# How much must CMP remove to double the strength of a silicon carbide power die?

**Question.** I have an exercise about model silicon carbide power dies whose ground face is finished by chemical mechanical polishing (CMP). Two dies start with the same thickness, 150 µm, and the same deepest crack. One is broken as ground, at a surface stress of 600 MPa. The other first loses 2 µm to CMP and breaks at 750 MPa. I don't know the crack depth. How much must CMP remove in total to double the as-ground strength, and why isn't it half of the crack?

---

**Answer.** Doubling the fracture stress takes three quarters of the initial crack depth, because strength varies as the inverse square root of the depth that remains. For your dies that is 4.17 µm in total. The six problems below build this up.

**Premises and conventions**

- Tension is positive, and the polished face is the one in tension.
- The die is linear elastic and brittle, with a fixed fracture toughness $K_c$ and no residual stress.
- The cracks are parallel to one another, normal to the face and to the tension, and far enough apart not to interact. Each is long along the face compared with its depth, and shallow compared with the die thickness.
- Depth $a$ is measured from the current surface to the crack tip. The deepest crack starts with depth $a_0$.
- CMP removes a uniform layer of thickness $x$. It makes no new cracks and leaves the remaining tips as sharp as they were.
- Fracture starts from these cracks, not from the die edges.

## Problem 1: How does the load on a crack tip depend on depth?

The stress intensity factor $K$ is defined by the normal stress at a small distance $r$ ahead of the tip, $\sigma_{yy}\to K/\sqrt{2\pi r}$. Find how $K$ depends on $a$ for a shallow crack under a uniform tension $\sigma$.

**Solution.** Linearity makes $\sigma_{yy}$ proportional to $\sigma$. For a long, shallow crack the only lengths in the problem are $a$ and $r$, so

$$\sigma_{yy}=\sigma\,f(r/a).$$

The inverse-square-root form near the tip requires $f\to C\sqrt{a/r}$ with a pure number $C$. Therefore

$$K=\lim_{r\to0}\sqrt{2\pi r}\;\sigma C\sqrt{\frac{a}{r}}=C\sigma\sqrt{2\pi a}\equiv Y\sigma\sqrt{\pi a},\qquad Y=\sqrt2\,C.$$

The factor $Y$ is the same for every crack that meets the premises, whatever its depth.

The normalization can be checked on a central crack of length $2a$ in an infinite plate. The known stress on the crack line is $\sigma s/\sqrt{s^2-a^2}$, with $s$ measured from the crack centre. Setting $s=a+r$ gives

$$K=\lim_{r\to0}\sqrt{2\pi r}\,\frac{\sigma(a+r)}{\sqrt{r(2a+r)}}=\sigma\sqrt{\pi a},$$

so $Y=1$ for that geometry. A surface crack has its own value of $Y$, which cancels from every strength ratio below.

## Problem 2: Which crack breaks the die?

The face contains cracks of depths $a_i$, the largest being $a_0$. Find the fracture stress.

**Solution.** A crack advances when its $K$ reaches $K_c$. Crack $i$ gets there at

$$\sigma_i=\frac{K_c}{Y\sqrt{\pi a_i}}.$$

This stress is lowest for the largest depth, so the deepest crack goes first as the load rises.

It remains to show that the first advance is also the fracture. At fixed stress,

$$\frac{dK}{da}=\frac{K}{2a}>0.$$

Growth therefore lifts $K$ further above $K_c$, and the crack does not arrest while it is still shallow. The fracture stress before polishing is

$$\sigma_0=\frac{K_c}{Y\sqrt{\pi a_0}}.$$

## Problem 3: What does uniform removal do?

CMP removes a layer $x<a_0$. Find the new fracture stress.

**Solution.** The tips stay where they are in the material while the surface moves toward them. Each surviving crack changes from depth $a_i$ to $a_i-x$. Subtracting the same $x$ from every depth preserves their order, so the initially deepest crack is still the deepest.

A long crack remains a long crack when its upper part is removed, so $Y$ is unchanged. The tips are not blunted, so the criterion $K=K_c$ is unchanged too. Replacing $a_0$ by $a_0-x$ gives

$$\boxed{\sigma_f(x)=\frac{K_c}{Y\sqrt{\pi(a_0-x)}}=\frac{\sigma_0}{\sqrt{1-x/a_0}},\qquad 0\le x<a_0}$$

The premise of a long crack matters here. Suppose the crack were a semicircle of radius $a_0$ instead. After removal its depth would be $a_0-x$ and its half-length on the surface $\sqrt{a_0^2-x^2}$. The ratio of the two,

$$\frac{a_0-x}{\sqrt{a_0^2-x^2}}=\sqrt{\frac{a_0-x}{a_0+x}},$$

changes with $x$. The argument of Problem 1 would then leave $Y$ as a function of this ratio, and a constant $Y$ would no longer follow.

## Problem 4: Why three quarters and not half?

Find the removal that multiplies the fracture stress by $\rho\ge1$, and compare the gain per removed depth at the start and at the end.

**Solution.** Set $\sigma_f=\rho\sigma_0$ and square:

$$1-\frac{x}{a_0}=\frac1{\rho^2}\quad\Longrightarrow\quad x=a_0\left(1-\frac1{\rho^2}\right).$$

| Strength factor $\rho$ | Removed, $x/a_0$ | Remaining crack |
|---|---|---|
| $\sqrt2$ | 1/2 | 1/2 |
| 2 | 3/4 | 1/4 |
| 3 | 8/9 | 1/9 |

Halving the crack gains a factor of $\sqrt2$. Doubling the strength means quartering the crack.

The gain per removed depth is

$$\frac{d\sigma_f}{dx}=\frac{\sigma_f}{2(a_0-x)}=\rho^3\,\frac{\sigma_0}{2a_0}.$$

At the doubling point each further bit of removal gains 8 times as much strength as it did at the start. A straight line drawn from the initial slope would put the doubling at $x=2a_0$, which is deeper than the crack itself.

The removed fraction $x/a_0$ is varied in the plot at fixed $a_0$, $K_c$ and $Y$, and the strength factor $\sigma_f/\sigma_0$ is drawn with the straight line from its initial slope. The curve steepens as the crack gets shorter: it is still below 2 when half the crack is gone and reaches 2 at three quarters. The straight line stays below 2 over the whole range shown.

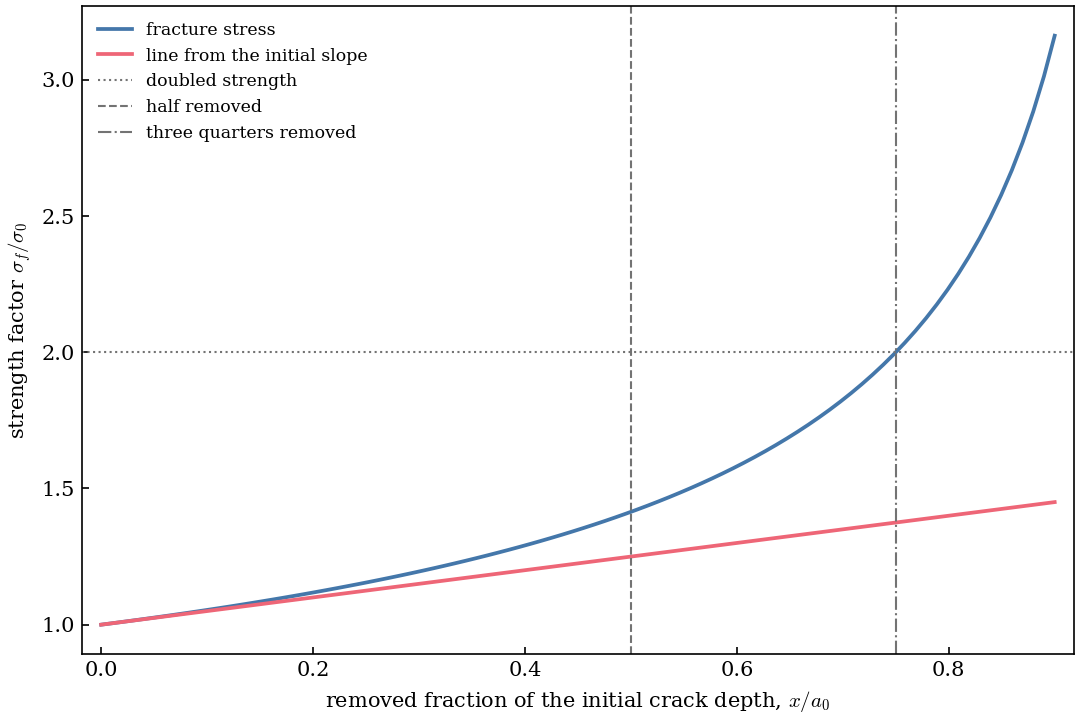

## Problem 5: Does the bending load double as well?

The die had thickness $h$ before CMP and is loaded in bending. Find the breaking moment per unit width, $M_f(x)$.

**Solution.** Let $z$ be the distance from the mid-plane, positive toward the polished face. For a thickness $t$ and surface stress $\sigma$, the bending stress is $2\sigma z/t$, and

$$M=\int_{-t/2}^{t/2}\frac{2\sigma z}{t}\,z\,dz=\frac{\sigma t^2}{6}.$$

After CMP, $t=h-x$. Because the cracks are shallow, the surface stress serves as the uniform tension of Problem 1. Then

$$\frac{M_f(x)}{M_f(0)}=\frac{(1-x/h)^2}{\sqrt{1-x/a_0}}.$$

Removal shortens the crack but also thins the die. The balance follows from

$$\frac{1}{M_f}\frac{dM_f}{dx}=\frac{1}{2(a_0-x)}-\frac{2}{h-x},$$

which is positive when $h>4a_0-3x$. If $h>4a_0$, the breaking moment rises throughout $0\le x<a_0$. At the point of doubled stress the moment has grown by $2\,[1-3a_0/(4h)]^2$, which is less than 2.

## Problem 6: How far must your dies be polished?

Use the two readings to find $a_0$, then the removal for doubled fracture stress and for doubled breaking moment.

**Solution.** Let $x_1$ be the first removal and $\sigma_1$ the strength after it. The boxed result gives $(\sigma_0/\sigma_1)^2=1-x_1/a_0$, so

$$a_0=\frac{x_1}{1-(\sigma_0/\sigma_1)^2}.$$

With $\sigma_0$ = 600 MPa, $\sigma_1$ = 750 MPa and $x_1$ = 2 µm, the initial crack depth is 5.56 µm. Neither $K_c$ nor $Y$ was needed.

**Doubled fracture stress.** The total removal is

$$x_2=\tfrac34a_0,$$

or 4.17 µm. The die that has already lost 2 µm would have needed another 2.17 µm before its test. The remaining crack is 1.39 µm deep, and the predicted fracture stress is 1200 MPa. Stopping at half the crack depth, 2.78 µm, would give 849 MPa.

**Doubled breaking moment.** The initial thickness of 150 µm exceeds $4a_0$, so the moment rises steadily with removal. At $x_2$ it has grown by a factor of 1.89. Solving $M_f(x)=2M_f(0)$ gives a removal of 4.32 µm, slightly more than $x_2$ because the thinner die needs a higher surface stress to carry the same moment.

**Stress gradient.** In bending, the stress in the uncracked die falls by a fraction $2a_0/h$ between the surface and the initial tip depth. Here that is 7.41 %, which the model replaces by a uniform stress.

**Implied toughness.** This step does need the geometry factor. With an assumed $Y$ = 1.12 for the surface crack, $K_c=Y\sigma_0\sqrt{\pi a_0}$ gives 2.81 MPa m$^{1/2}$. This is a property of the model die, not a measured value for silicon carbide.

**Sensitivity to the readings.** For small errors at fixed $x_1$,

$$\frac{\delta a_0}{a_0}=\frac{2(\sigma_0/\sigma_1)^2}{1-(\sigma_0/\sigma_1)^2}\,\frac{\delta(\sigma_0/\sigma_1)}{\sigma_0/\sigma_1}=\frac{2(a_0-x_1)}{x_1}\,\frac{\delta(\sigma_0/\sigma_1)}{\sigma_0/\sigma_1}.$$

A relative error in the strength ratio is thus multiplied by 3.56 in the crack depth, and by the same factor in $x_2$. The multiplier falls as $x_1$ grows, so a deeper first polish fixes the target more firmly.